## Where does the Baule critical energy for trapping come from?

A molecule of mass $m$ hits a surface atom of mass $M$ behind an attractive well of depth $D$. It is supposed to be trapped if its incident energy is below

$$E_c=\frac{4\mu D}{(1-\mu)^2},\qquad \mu=\frac{m}{M}<1 .$$

Two things bother me. The energy transferred in an elastic collision has $(1+\mu)^2$ in the denominator, so is the minus sign a misprint? And how can an elastic collision trap anything, when two bodies that come together from far away must fly apart again? I would like a derivation with every assumption stated, and a number for CO on Pt(111).

---

## Answer

The minus sign is right. Trapping is possible because the well belongs to the solid as a whole, while the recoil goes to a single atom. The molecule gains kinetic energy on entering the well, hands a fixed fraction of its enlarged kinetic energy to that atom, and may then have too little left to climb out.

### Premises and conventions

1. **Motion on a line.** The motion is classical and nonrelativistic, along the surface normal, so the collision is head-on. The molecule is a point mass $m$ at position $x$, with no rotation or vibration. The surface atom is a point mass $M$ at position $X$. Positions and velocities are measured in the rest frame of the solid and count as positive **into** the solid.

2. **A fixed well.** The rest of the solid is immovable and attracts the molecule through a potential step of height $D>0$, located a distance $b>0$ in front of the atom's initial position:
$$W(x)=\begin{cases}0, & x<-b,\\ -D, & x\ge -b.\end{cases}$$
This potential does not act on the surface atom.

3. **A hard contact.** Molecule and atom repel each other in an instantaneous elastic collision when $x=X$. Their sizes are absorbed into the origins of the two coordinates.

4. **A free atom at rest.** Before the collision the atom sits at $X=0$ with zero velocity. No force other than the contact force acts on it.

5. **A light molecule.** The mass ratio satisfies $0<\mu=m/M<1$. The molecule arrives from $x<-b$ with kinetic energy $E>0$.

Define the molecule's own energy as

$$\varepsilon=\tfrac12 m\dot x^2+W(x).$$

Its zero corresponds to a molecule at rest outside the well, and initially $\varepsilon=E$. Since $W$ does not depend on time, $\varepsilon$ is constant between collisions. Outside the well $\varepsilon$ is purely kinetic and cannot be negative, so a molecule with $\varepsilon<0$ cannot be there. We call the molecule **trapped** if the collision leaves it with $\varepsilon<0$.

### Step 1: entering the well

Crossing the step conserves $\varepsilon$. The velocity $v>0$ with which the molecule reaches the atom therefore obeys $\tfrac12 mv^2-D=E$, or

$$\tfrac12 mv^2=E+D. \tag{1}$$

The collision takes place with kinetic energy $E+D$, which stays finite even as $E\to0$.

### Step 2: the collision

Let $v'$ and $V'$ be the velocities of molecule and atom just after contact. The collision happens on the flat floor of the well, where no outside force acts on either body. Momentum is therefore conserved, and by premise 3 so is kinetic energy. Dividing the momentum balance by $M$ and the energy balance by $M/2$ gives

$$\mu\,(v-v')=V', \tag{2}$$

$$\mu\,(v^2-v'^2)=V'^2. \tag{3}$$

The solution $v'=v$, $V'=0$ would have the molecule pass through the atom, which the hard contact forbids. For the other solution $V'\neq0$, so we may divide (3) by (2):

$$v+v'=V'. \tag{4}$$

Equating the left sides of (2) and (4) gives $\mu v-\mu v'=v+v'$. Solving for $v'$ and putting the result back into (4),

$$v'=-\frac{1-\mu}{1+\mu}\,v,\qquad V'=\frac{2\mu}{1+\mu}\,v. \tag{5}$$

Because $\mu<1$, the velocity $v'$ is negative. The molecule rebounds toward the edge of the well while the atom recoils into the solid. This is where premise 5 enters: it ensures that the molecule heads back out after a single collision.

### Step 3: the energy transferred

The atom carries off the kinetic energy $\Delta=\tfrac12MV'^2$. With (5), $M=m/\mu$ and (1),

$$\Delta=\frac{m}{2\mu}\,\frac{4\mu^2}{(1+\mu)^2}\,v^2=\frac{4\mu}{(1+\mu)^2}\,(E+D). \tag{6}$$

This is the Baule formula for the energy transfer, with the denominator $(1+\mu)^2$ that you expected. The fraction $4\mu/(1+\mu)^2$ multiplies the kinetic energy inside the well, so $\Delta$ can exceed the incident energy $E$.

### Step 4: the threshold

After the collision the molecule's energy is $E'=E-\Delta$. Put both terms over a common denominator:

$$E'=\frac{\left[(1+\mu)^2-4\mu\right]E-4\mu D}{(1+\mu)^2}.$$

The bracket equals $1-2\mu+\mu^2=(1-\mu)^2$, and this identity is the source of the minus sign. Factoring it out,

$$E'=\left(\frac{1-\mu}{1+\mu}\right)^2\left[E-\frac{4\mu D}{(1-\mu)^2}\right]. \tag{7}$$

The prefactor is positive, so $E'$ has the sign of the square bracket in (7). Under premises 1 to 5 the molecule is therefore trapped if and only if

$$\boxed{\,E<E_c=\frac{4\mu D}{(1-\mu)^2}\,} \tag{8}$$

For $E>E_c$ the molecule crosses the step and leaves with kinetic energy $E'$. It meets the atom no second time, since the two move in opposite directions. At $E=E_c$ it reaches the edge with kinetic energy $D$ and has nothing left after the climb. For $E<E_c$ it is reflected at the edge.

The threshold is proportional to $D$, so without a well there is no trapping. It also rises with the mass ratio, because

$$\frac{dE_c}{d\mu}=\frac{4D\,(1+\mu)}{(1-\mu)^3}>0 .$$

As $\mu\to0$, the ratio $E_c/(\mu D)$ tends to 4 and the threshold vanishes: an infinitely heavy atom takes up no energy. As $\mu\to1$ the threshold diverges. In that limit (5) gives $v'=0$, so the molecule stops on the floor of the well whatever its incident energy.

### Step 5: later collisions do not free the molecule

A trapped molecule returns from the edge with its speed $|v'|$ unchanged. It catches up with the receding atom if $|v'|>V'$. By (5) this means $1-\mu>2\mu$, or $\mu<1/3$, so we have to check what further collisions do.

Suppose the molecule has velocity $u$ and the atom has velocity $w$, with $u>w\ge0$. In the frame moving with the atom, (5) applies with $v$ replaced by $u-w$. Transforming back, the atom's new velocity is

$$w'=w+\frac{2\mu}{1+\mu}\,(u-w),$$

and its gain in energy is

$$\tfrac12M\,(w'^2-w^2)=\frac{2m\,(u-w)(w+\mu u)}{(1+\mu)^2}>0. \tag{9}$$

Since $w'>w\ge0$, the atom is still moving inward at the next collision, and the argument repeats. By induction every collision lowers $\varepsilon$. Within the model, a molecule trapped by the first collision stays trapped.

### Why two bodies alone would fly apart

Replace premise 2 for a moment by a well that depends on the separation $s=X-x$ and so travels with the atom. The pair is then isolated, and the energy of its relative motion is conserved separately from that of its centre of mass. With the reduced mass $m_r=mM/(m+M)=m/(1+\mu)$ and the incident speed $v_0=\sqrt{2E/m}$, that energy is

$$\tfrac12m_rv_0^2=\frac{E}{1+\mu}>0 .$$

After the rebound the relative kinetic energy inside the well is $E/(1+\mu)+D$. This exceeds $D$, so the pair separates for every $E>0$, as you argued.

Under premise 2 the attraction comes from a third body, the rest of the solid. The recoiling atom feels none of it and keeps the whole of $\Delta$, while the molecule must climb the step with what remains. The total energy $E'+\Delta=E$ is conserved, but the molecule's share can be negative.

### The same recoil from a soft repulsion

The velocities (5) can also be obtained by integrating the force. Replace the hard contact by the repulsion $Ae^{-s/a}$, with positive constants $A$ and $a$, and take $b\to\infty$ so that the whole collision happens on the flat floor. The separation obeys

$$m_r\ddot s=\frac{A}{a}\,e^{-s/a}.$$

The solution with approach speed $v$ and closest approach $s_0$ at time $t=0$ is

$$s(t)=s_0+2a\ln\cosh\frac{vt}{2a},\qquad Ae^{-s_0/a}=\tfrac12m_rv^2 ,$$

as two differentiations confirm. The momentum given to the atom is the time integral of the force:

$$MV'=\int_{-\infty}^{\infty}\frac{m_rv^2}{2a}\,\operatorname{sech}^2\frac{vt}{2a}\;dt=2m_rv .$$

Hence $V'=2\mu v/(1+\mu)$, as in (5). Both $A$ and $a$ have dropped out, so this repulsion leads to the same threshold (8).

### Numbers for CO on Pt(111)

Take $m$ = 28.01 amu for CO and $M$ = 195.08 amu for one Pt atom. For the well take an assumed depth $D$ = 1.5 eV. The results below rest on this assumed depth and on premises 1 to 5, so they are those of the model.

The mass ratio is $\mu$ = 0.1436. By (6), the Pt atom receives a fraction 0.439 of the molecule's kinetic energy in the well. By (8), the critical energy is

**$E_c$ = 1.17 eV**, or 0.783 times the well depth.

The table follows a molecule through the collision at one incident energy below the threshold, at the threshold, and at one above it.

| Quantity | Below | At threshold | Above |
|---|---|---|---|
| Incident energy $E$ (eV) | 0.50 | 1.17 | 2.00 |
| Velocity in the well $v$ (km/s) | 3.71 | 4.29 | 4.91 |
| Rebound velocity $v'$ (km/s) | −2.78 | −3.21 | −3.68 |
| Pt recoil velocity $V'$ (km/s) | 0.93 | 1.08 | 1.23 |
| Energy transferred $\Delta$ (eV) | 0.88 | 1.17 | 1.54 |
| Final energy $E'$ (eV) | -0.38 | 0 | 0.46 |

To climb out of the well the molecule needs a rebound speed of $\sqrt{2D/m}$ = 3.21 km/s. The molecule arriving with 2.0 eV rebounds faster than this and leaves with 0.46 eV. The one arriving with 0.5 eV rebounds more slowly and is trapped, with an energy 0.38 eV below the escape level after its first collision.

The plot below compares the energy transfer $\Delta$ of (6) with the incident energy $E$ for $\mu$ = 0.1436, once with the well of depth $D$ = 1.5 eV and once with $D=0$. Without a well, $\Delta$ stays below $E$ and the molecule always escapes. The well raises the transfer by 0.66 eV at every incident energy, so that $\Delta$ exceeds $E$, and the molecule is trapped, up to the crossing at $E_c$ = 1.17 eV.

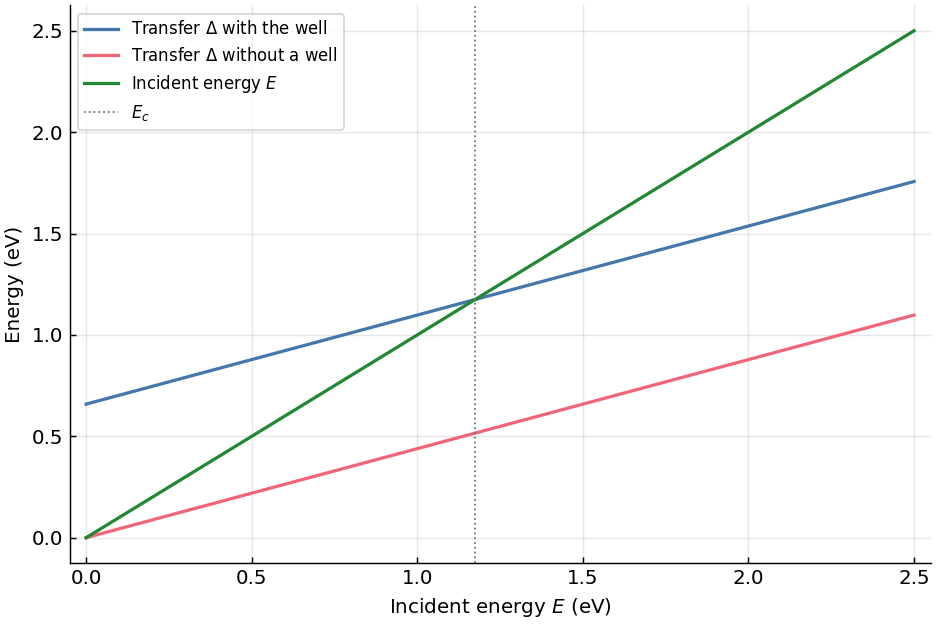

